OPTIMAL SAMPLING OF A DISC FOR A QUADRATIC WAFER GRID

1. Model and result

Overlay targets lie in a disc of radius R about the wafer centre. Scaled coordinates: u = x/R, v = y/R, with t = u² + v² and 0 ≤ t ≤ 1.

Each overlay axis has its own six coefficients:
z = θ₀ + θ₁u + θ₂v + θ₃u² + θ₄uv + θ₅v² + ε.
Errors ε of different readings are uncorrelated, with mean zero and variance s². The fit is ordinary least squares on N readings.

A design ξ is a probability distribution of readings over the disc. With f = (1, u, v, u², uv, v²)ᵀ:
M_f = ∫ f fᵀ dξ.
The normal matrix of the fit is N M_f, so the coefficients have covariance s² M_f⁻¹/N. The fitted surface at a point then has variance
Var = (s²/N) d, d = fᵀ M_f⁻¹ f.
"Prediction variance" means this variance of the fitted surface, without the noise of a new reading. A D-optimal design maximises det M_f.

Result. Placing 1/6 of the readings at the centre and 5/6 uniformly round the edge is D-optimal. Its prediction variance is
Var = (s²/N) [6 − (48/5) t(1 − t)],
with maximum 6s²/N, reached at the centre and on the whole edge. No other design has a smaller maximum.

Basis used below: g = (1, u, v, t, a, b)ᵀ, with a = u² − v² and b = 2uv.
In polar form, with r = √t: u = r cos φ, v = r sin φ, a = t cos 2φ, b = t sin 2φ.
Here g = Tf with |det T| = 4. Hence M = ∫ g gᵀ dξ = T M_f Tᵀ and det M = 16 det M_f. Both determinants have the same maximiser, and d = gᵀ M⁻¹ g is unchanged.

2. First derivation: symmetrise, then maximise the determinant

Step 1: concavity. Let A and B be positive definite, and let λᵢ > 0 be the eigenvalues of A^(−1/2) B A^(−1/2). For 0 ≤ p ≤ 1,
log det[(1 − p)A + pB] = log det A + Σᵢ log(1 − p + pλᵢ).
Each term of the sum is concave in p, so log det is concave on positive definite matrices.

Step 2: rotation. Turning a design about the centre by an angle α turns (u, v) by α and (a, b) by 2α, and leaves 1 and t fixed. Thus M becomes QMQᵀ with Q orthogonal, and det M is unchanged.

Take any design with det M > 0. Average its five copies turned by 0, 1, 2, 3 and 4 fifths of a full turn. By concavity the averaged design has a determinant at least as large.

Step 3: moments. Products of two entries of g contain angular harmonics cos kφ and sin kφ with k ≤ 4. The fivefold average removes k = 1, 2, 3, 4. What remains depends on two moments, m₁ = ∫ t dξ and m₂ = ∫ t² dξ:
– block of (1, t): rows (1, m₁) and (m₁, m₂);
– u and v: diagonal entries m₁/2;
– a and b: diagonal entries m₂/2;
– all other entries: zero.
Therefore
det M = (m₂ − m₁²) m₁² m₂² / 16.

Step 4: radial optimum. Since 0 ≤ t ≤ 1, t² ≤ t and m₂ ≤ m₁. Also m₂ ≥ m₁², so the determinant does not decrease as m₂ rises at fixed m₁. Its upper bound is at m₂ = m₁ = m:
det M ≤ m⁵(1 − m)/16.
Equality m₂ = m₁ requires t(1 − t) = 0 for all readings up to weight zero: they lie at the centre or on the edge, and m is the edge weight.

Step 5: weight. The derivative of m⁵(1 − m) is m⁴(5 − 6m). It is positive for 0 < m < 5/6 and negative for 5/6 < m < 1. The maximum is at m = 5/6. A uniform edge distribution has no harmonics k = 1 to 4, so it attains the bound. The centre receives 1/6.

Step 6: variance. Invert M block by block with m₁ = m₂ = m, and use u² + v² = t and a² + b² = t²:
d = (m − 2mt + t²)/[m(1 − m)] + 2t/m + 2t²/m.
At m = 5/6 the first term is 6 − 12t + (36/5)t², and the other two are (12/5)t + (12/5)t². The sum is
d = 6 − (48/5) t(1 − t).
Since t(1 − t) ≥ 0 on the disc, with zeros at t = 0 and t = 1, max d = 6.

Step 7: no smaller maximum. For any design with invertible M,
∫ d dξ = ∫ tr(M⁻¹ g gᵀ) dξ = tr(M⁻¹M) = 6.
The maximum of d is at least its mean, hence at least 6.

3. Second derivation: bound the variance, then infer optimality

This route needs neither the concavity of log det nor a formula for det M.

Step 1: trial family. Put weight w at the centre and 1 − w uniformly on the edge, 0 < w < 1. Consider the six functions
h₁ = (1 − t)/√w,
h₂ = t/√(1 − w),
h₃ = u√[2/(1 − w)], h₄ = v√[2/(1 − w)],
h₅ = a√[2/(1 − w)], h₆ = b√[2/(1 − w)].
They span the quadratic model. At the centre h₁ = 1/√w and the others vanish. On the edge h₁ = 0, and the others are proportional to 1, cos φ, sin φ, cos 2φ, sin 2φ, which are mutually orthogonal over the circle. The mean squares of the sines and cosines are 1/2, so ∫ hᵢhⱼ dξ = 1 for i = j and 0 otherwise.

Step 2: variance without matrix inversion. Write h = Cg. Orthonormality says CMCᵀ = I, so M⁻¹ = CᵀC and d = hᵀh:
d = (1 − t)²/w + (2t + 3t²)/(1 − w).
Both terms are convex in t, so the maximum over the disc is at an end of 0 ≤ t ≤ 1:
max d = the larger of 1/w and 5/(1 − w).

Step 3: weight. Demand d ≤ 6 everywhere. The centre requires w ≥ 1/6; the edge requires w ≤ 1/6. Thus w = 1/6, and
d = 6(1 − t)² + (6/5)(2t + 3t²) = 6 − (48/5) t(1 − t).

Step 4: D-optimality against every design. Call this design ξ* and its matrix M*. Let ξ be any design on the disc, with matrix M. Let μ₁, …, μ₆ ≥ 0 be the eigenvalues of M*^(−1/2) M M*^(−1/2). Then
Σᵢ μᵢ = tr(M*⁻¹M) = ∫ d* dξ ≤ 6.
The inequality of arithmetic and geometric means gives
det M/det M* = μ₁μ₂…μ₆ ≤ [(Σᵢ μᵢ)/6]⁶ ≤ 1.
So ξ* is D-optimal.

Step 5: smallest maximum. Let a design have invertible M and orthonormal model functions k₁, …, k₆. Its d is Σ kᵢ², whose mean over the design is 6. Its maximum is therefore at least 6, the value reached by ξ*.

4. A silicon wafer with 24 targets

Wafer diameter: 300 mm. An assumed edge exclusion of 5 mm gives R = 145 mm. Each target supplies one reading per axis, with an assumed standard deviation s = 0.4 nm.

Allocation: 4 targets at the centre and 20 on the edge circle, spaced by 18°. The central targets form a cluster whose coordinates the model sets to zero.

Equal spacing of n edge points replaces the continuous circle without changing M when n ≥ 5: the sums of cos kφ and sin kφ then vanish for k = 1 to 4. The 20 edge targets meet this condition.

Standard deviation of the fitted overlay, per axis:
– centre, r = 0: 0.200 nm;
– r = R/√2, or 103 mm: 0.155 nm;
– edge, r = R: 0.200 nm.
The middle entry is the minimum, because t(1 − t) is largest at t = 1/2.

Comparison: put one target at the centre and 23 uniformly on the edge. Then w = 1/N, and 1/w exceeds 5/(1 − w). The largest variance is at the centre and equals s², a standard deviation of 0.400 nm. Moving three targets from the edge to the centre and respacing the edge halves this maximum standard deviation.

Of the three curves, only the one for four central targets ends at the height at which it starts. Each shows the standard deviation of the fitted overlay against the distance r from the wafer centre, for 1, 4 or 8 of the 24 targets at the centre and the others uniformly on the edge, with s = 0.4 nm and R = 145 mm. With one central target the largest value lies at the centre; with eight it lies on the edge and is 0.224 nm, again above the optimal design's maximum of 0.200 nm.

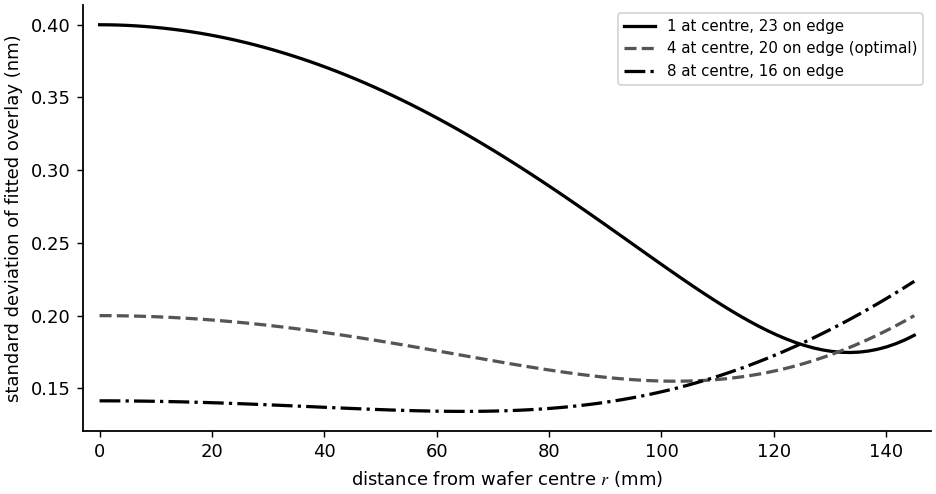

5. What each route assumes

Both routes:
– the overlay follows the six-coefficient model on each axis;
– errors are uncorrelated between readings and have equal variance over the disc;
– every point of the closed disc may be sampled, and readings may share a position;
– N is a multiple of 6, so that the weights give whole numbers of readings.

First route: it uses the rotational symmetry of the disc and of the quadratic model, together with concavity of log det. It assumes no form of the design in advance; the centre and the edge emerge from t² ≤ t.

Second route: it starts from a trial family with readings at the centre and uniformly on the edge. The trial form does not restrict the conclusion, since Step 4 compares its best member with every design on the disc. The comparison rests on d ≤ 6 throughout the disc and on the inequality of arithmetic and geometric means.